# Scaled-down self-interaction correction: limits and scaling in a Be atom model

## Definitions and conventions

A semilocal density functional lets an electron repel its own charge. The Perdew–Zunger correction subtracts this error orbital by orbital. The exterior scaled-down form multiplies each orbital's correction by one number, placed outside the energy integral:

$$E=E_{\rm DFA}-\sum_{i\sigma}X_{i\sigma}D_{i\sigma},\qquad D_{i\sigma}=U[n_{i\sigma}]+E_x[n_{i\sigma},0],$$

$$X_{i\sigma}=\int z_\sigma^k\,n_{i\sigma}\,d^3r,\qquad z_\sigma=\frac{\tau^W_\sigma}{\tau_\sigma},\qquad k>0 .$$

Here $n_{i\sigma}=|\varphi_{i\sigma}|^2$ is normalised to one, $U$ is the Coulomb self-energy, and $E_x$ is local spin-density exchange. Correlation is omitted throughout. The kinetic energy densities are

$$\tau_\sigma=\tfrac12\sum_i|\nabla\varphi_{i\sigma}|^2,\qquad \tau^W_\sigma=\frac{|\nabla n_\sigma|^2}{8n_\sigma}.$$

Atomic units are used: lengths in bohr, energies in hartree, unless another unit is named. The spin index is dropped where both channels are equal.

For real s orbitals, collect the values and radial slopes into vectors $\boldsymbol\varphi=(\varphi_1,\varphi_2,\dots)$ and $\boldsymbol\varphi'$. Since $n'=2\,\boldsymbol\varphi\cdot\boldsymbol\varphi'$,

$$z=\frac{(\boldsymbol\varphi\cdot\boldsymbol\varphi')^2}{|\boldsymbol\varphi|^2\,|\boldsymbol\varphi'|^2}=\cos^2\alpha ,$$

where $\alpha$ is the angle between the two vectors. Hence $0\le z\le1$ and $0\le X_i\le1$. For two orbitals, Lagrange's identity gives

$$1-z=\frac{(\varphi_1\varphi_2'-\varphi_2\varphi_1')^2}{(\varphi_1^2+\varphi_2^2)(\varphi_1'^2+\varphi_2'^2)} .$$

Two limits follow at once:

- **One electron.** The vectors have one component, so $z=1$ and $X=1$ for every $k$. The subtraction removes the whole Coulomb and exchange self-energy, and the energy is exact for any one-electron density.
- **Uniform gas.** Here $\nabla n=0$ while $\tau>0$, so $z=0$, $X_i=0$, and the parent functional is unchanged.

## Dimensional analysis

Compress all orbitals by $\varphi(\mathbf r)\to\lambda^{3/2}\varphi(\lambda\mathbf r)$. Both $\tau$ and $\tau^W$ acquire a factor $\lambda^5$, so $z$ keeps its value at the corresponding point. Therefore

$$X_i\to X_i,\qquad D_i\to\lambda D_i .$$

The weight does not depend on the absolute size of the system. It depends on ratios of lengths and on $k$.

The Be model has the configuration 1s²2s², which puts one 1s and one 2s orbital in each spin channel:

$$\varphi_1=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad \chi=\sqrt{\frac{b^5}{3\pi}}\,r e^{-br},\qquad \varphi_2=\frac{\chi-S\varphi_1}{\sqrt{1-S^2}},$$

$$S=\frac{8\sqrt3\,a^{3/2}b^{5/2}}{(a+b)^4}.$$

The subtraction of $S\varphi_1$ makes the two orbitals orthogonal. The exponents are assumed: $a=$ 3.7 and $b=$ 1.0 inverse bohr. All atomic numbers below belong to this model. By the scaling argument $X_i$ depends on two parameters, $k$ and

$$q=b/a=0.270.$$

## Slowly varying density: the gradient regime

Take a spin-unpolarised gas with local Fermi wavevector $k_F=(3\pi^2n)^{1/3}$ and reduced gradient $s=|\nabla n|/(2k_Fn)$. The leading kinetic energy density is $\tau_{TF}=\tfrac{3}{10}k_F^2n$, so

$$\frac{\tau^W}{\tau_{TF}}=\frac{|\nabla n|^2}{8n}\,\frac{10}{3k_F^2n}=\frac53s^2 .$$

The second-order gradient expansion, $\tau=\tau_{TF}+\tau^W/9+\nabla^2n/6$, supplies the next term. With $p=\nabla^2n/(4k_F^2n)$,

$$z=\frac53s^2\left[1-\frac{5}{27}s^2-\frac{20}{9}p+\dots\right],\qquad X_i\simeq\left(\frac53\right)^k\int s^{2k}n_i\,d^3r .$$

If the density varies over a length $\ell$, then $s\propto1/(k_F\ell)$. Provided the $D_i$ stay bounded as $\ell$ grows, the energy per electron changes at order $\ell^{-2k}$. A parent functional that is correct through gradient order $m$ keeps that property if $2k>m$. In particular, $k=1$ can alter the second-order coefficient, while any $k>1$ leaves it intact.

The leading form reaches one at $s=\sqrt{3/5}$. For an exponential profile with $|\nabla n|/n=1/\ell$, this marks the crossover length

$$\ell_*=\sqrt{\frac{5}{12}}\,\frac1{k_F}.$$

As a model of a graded metal line, assume an electron density of 8 × 10²² cm⁻³ and $\ell=$ 0.5 nm. Then:

- the crossover length is $\ell_*=$ 0.0484 nm;
- the leading weight of an orbital confined to this region is 0.00938 for $k=1$ and 8.80 × 10⁻⁵ for $k=2$;
- since $p=s^2$ for this profile, the bracket above lowers $z$ by the fraction $65s^2/27=$ 0.0135.

## Large distance: where one orbital takes over

Far from the Be nucleus the 2s orbital dominates both vectors, because $a>b$. Substituting $\varphi_1'=-a\varphi_1$ and $\varphi_2'\simeq-(b-1/r)\varphi_2$ gives

$$1-z\simeq\left(\frac{\varphi_1}{\varphi_2}\right)^2\left(\frac{a-b+1/r}{b-1/r}\right)^2\propto\frac{e^{-2(a-b)r}}{r^2}\quad(r\to\infty).$$

The one-electron limit is thus restored exponentially, with decay length $1/[2(a-b)]=$ 0.185 bohr. On the outer side of the shell boundary, $z$ passes one half at $r=$ 1.60 bohr.

### The potential tail

Now vary the energy with respect to the highest occupied orbital, here 2s. Three contributions arise from the correction:

1. Varying $D_H$ at fixed weight gives $-X_H\{v_C[n_H]+v_x[n_H]\}$. The Coulomb part tends to $-X_H/r$, and local exchange decays exponentially.
2. Varying the explicit $n_H$ inside $X_H$ gives $-D_Hz^k$, which tends to the constant $-D_H$.
3. Varying $z$ gives terms proportional to $(\varphi_1/\varphi_2)^2$ in the tail, up to powers of $r$. They vanish exponentially, because $\varphi_1/\varphi_2$ does for $a>b$.

In a neutral atom with a spherical density, as here, the nuclear and Hartree potentials cancel up to exponentially small terms. The potential acting on the 2s orbital therefore behaves as

$$v(r)\to-D_H-\frac{X_H}{r}.$$

Measured from its own limit, the tail is $-X_H/r$. The unscaled correction, with weight one, gives $-1/r$. For $k=1$ the Be model has $X_{2s}=$ 0.836. At a distance of 1 nm the tail is $-$1.20 eV instead of $-$1.44 eV.

## The exponent k

### Small k

Expand $z^k=e^{k\ln z}$ and integrate:

$$X_i=1-kL_i+O(k^2),\qquad L_i=\int n_i\ln\frac1z\,d^3r .$$

The exponential function is convex, so Jensen's inequality adds a lower bound, $X_i\ge e^{-kL_i}$, valid for every $k>0$. The linear term reaches one at $k_i^*=1/L_i$, which sets the crossover. The model gives

- 1s: $L=$ 0.103, $k^*=$ 9.69;
- 2s: $L=$ 0.323, $k^*=$ 3.10.

The 2s weight leaves the small-$k$ regime first.

### Large k

For $a>b$ the numerator of $1-z$ has no zero at finite $r$, since

$$\varphi_1\varphi_2'-\varphi_2\varphi_1'=\frac{\varphi_1\chi}{\sqrt{1-S^2}}\left(\frac1r+a-b\right)>0\quad(r>0),$$

and its limit at $r=0$ is positive as well. Any bounded region is therefore suppressed exponentially in $k$, and the surviving weight comes from the tail. Write $\gamma=a-b$ and

$$1-z\simeq\frac{A\,e^{-2\gamma r}}{r^2},\qquad A=\frac{3(1-S^2)a^3\gamma^2}{b^7}.$$

Define the switching radius $R$ by $kAe^{-2\gamma R}=R^2$. With $r=R+y$ and $R$ large, the factor $z^k$ becomes $\exp(-e^{-2\gamma y})$. The remaining integral is

$$\int_{-\infty}^{\infty}e^{-2by}\exp(-e^{-2\gamma y})\,dy=\frac{\Gamma(b/\gamma)}{2\gamma},$$

and hence

$$X_{2s}\simeq\frac{2b^5\,\Gamma(b/\gamma)}{3\gamma(1-S^2)}\,R^4e^{-2bR}\left[1+O(1/R)\right].$$

Since $e^{-2bR}=(R^2/kA)^{b/\gamma}$ and $R$ grows as $\ln k/(2\gamma)$, the weight falls as $k^{-b/(a-b)}$ times powers of $\ln k$. For Be the exponent $b/(a-b)$ is 0.370. A large $k$ protects higher gradient orders in the slowly varying gas, but it drives the tail coefficient $X_H$ towards zero.

## The shell ratio q

### Well-separated shells, q → 0

Let $x=ar$ and consider $br\ll1$, outside the core. There $\chi$ is linear in $r$, and $S\varphi_1/\chi\simeq24e^{-x}/x$ tends to zero. Define

$$u=\frac{q^{5/2}}{\sqrt3}\,e^x .$$

Then $\varphi_2=xu\,\varphi_1$, $\varphi_2'=au\,\varphi_1$ and $\varphi_1'=-a\varphi_1$, which gives

$$1-z=\frac{(1+x)^2u^2}{(1+x^2u^2)(1+u^2)} .$$

Two crossovers appear. At $xu=1$ the density changes owner from 1s to 2s. At $u=1$ the kinetic energy density changes owner. Between them $\boldsymbol\varphi$ points along 2s while $\boldsymbol\varphi'$ still points along 1s, so the vectors are nearly perpendicular and $z$ is small. The second crossover lies at

$$x_t=\frac52\ln\frac1q+\frac12\ln3 .$$

The 2s charge per unit $x$ is $\tfrac43q^5x^4$. Across the window $x$ varies slowly compared with $u$, so set $x=x_t$ in the slow factors and use $dx=du/u$:

$$\int_0^\infty\frac{(1+x)^2u}{(1+x^2u^2)(1+u^2)}\,du=\frac{x+1}{x-1}\ln x .$$

For $k=1$ the leading result is

$$1-X_{2s}\simeq\frac43\,q^5x_t^4\ln x_t\qquad(q\to0),$$

with relative corrections of order $\ln x_t/x_t$ from the variation of $x^4$. Widely separated shells thus recover the full correction, each shell behaving as a one-electron region.

### Equal exponents, q → 1

At $a=b$ the exponential in $1-z$ disappears. Here $S=\sqrt3/2$, and insertion of the orbitals gives

$$1-z\to\frac{3}{4(ar)^4}\quad(r\to\infty).$$

The one-electron limit now returns as a power of distance. At large $k$ the exponent of the integrand is $-2x-3k/(4x^4)$, which is greatest at $x=(3k/2)^{1/5}$. Thus $\ln X_{2s}\simeq-\tfrac52(3k/2)^{1/5}$, a faster fall than the power law for $q<1$.

### Where Be lies

The small-$q$ derivation needs the window to lie inside the 2s charge, $br\ll1$. Its limit is marked by $qx_t=1$, first reached at $q_*=$ 0.248. The Be value, $q=$ 0.270, is slightly larger. The asymptotic law would give $1-X_{2s}=$ 0.549, more than twice the value 0.164 obtained by integrating the full model. Be therefore needs the full integral.

The ratio $z=\tau^W/\tau$ is plotted against the distance from the nucleus for the Be model, with $a=$ 3.7 and $b=$ 1.0 inverse bohr. It is close to one in the core and in the tail, and falls to a deep minimum at the shell boundary. The vertical lines mark where the two orbitals, and then their slopes, are equal in magnitude; the minimum lies between them.

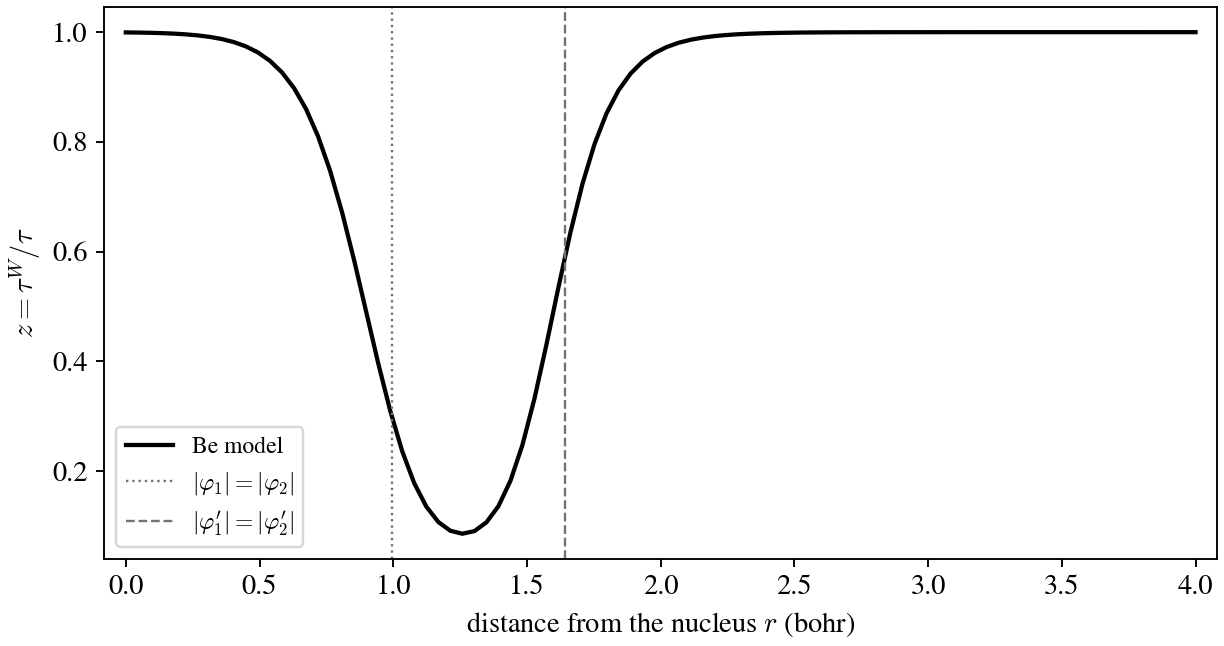

The two changes of owner remain visible:

- $|\varphi_1|=|\varphi_2|$ at $r=$ 0.994 bohr;
- $|\varphi_1'|=|\varphi_2'|$ at $r=$ 1.64 bohr;
- midway between these radii, $z=$ 0.0945.

## Numbers for the Be model

For the 1s density the integrals are elementary:

$$D_{1s}=a\left[\frac5{16}-\frac{81}{256}\,\frac{6^{1/3}}{\pi^{2/3}}\right].$$

This equals 4.48 eV. For 2s, radial integration of the same definition gives $D_{2s}=$ 0.596 eV. Both spin channels contribute equally, so the correction to the total energy is $\Delta E=-2(X_{1s}D_{1s}+X_{2s}D_{2s})$, evaluated here with the orbitals held fixed.

| $k$ | $X_{1s}$ | $X_{2s}$ = tail coefficient | $\Delta E$ (eV) |
|---|---|---|---|
| 0 (unscaled) | 1 | 1 | −10.1 |
| 1/2 | 0.958 | 0.890 | −9.64 |
| 1 | 0.929 | 0.836 | −9.32 |
| 2 | 0.888 | 0.787 | −8.89 |
| 3 | 0.857 | 0.762 | −8.59 |

The 2s weight is the smaller one in every scaled row, because more of its charge lies in the boundary region where $z$ is small. The same weight fixes the potential tail.

## Map of the regimes

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| Size factor $\lambda$ | $X_i$ unchanged | $X_i$ unchanged | none |
| Reduced gradient $s$ | $z\simeq5s^2/3$ | outside the expansion | $s=\sqrt{3/5}$ |
| Exponent $k$ | $X_i\simeq1-kL_i$ | $X_{2s}\propto k^{-b/(a-b)}$ times logarithms | $k=1/L_i$ |
| Shell ratio $q$ | $1-X_{2s}\propto q^5x_t^4\ln x_t$ at $k=1$ | algebraic tail at $q=1$ | $qx_t=1$ |

The choice of $k$ is a trade between two limits. The condition $2k>m$ preserves the gradient expansion through order $m$, and each increase of $k$ lowers $X_H$ and with it the $1/r$ tail.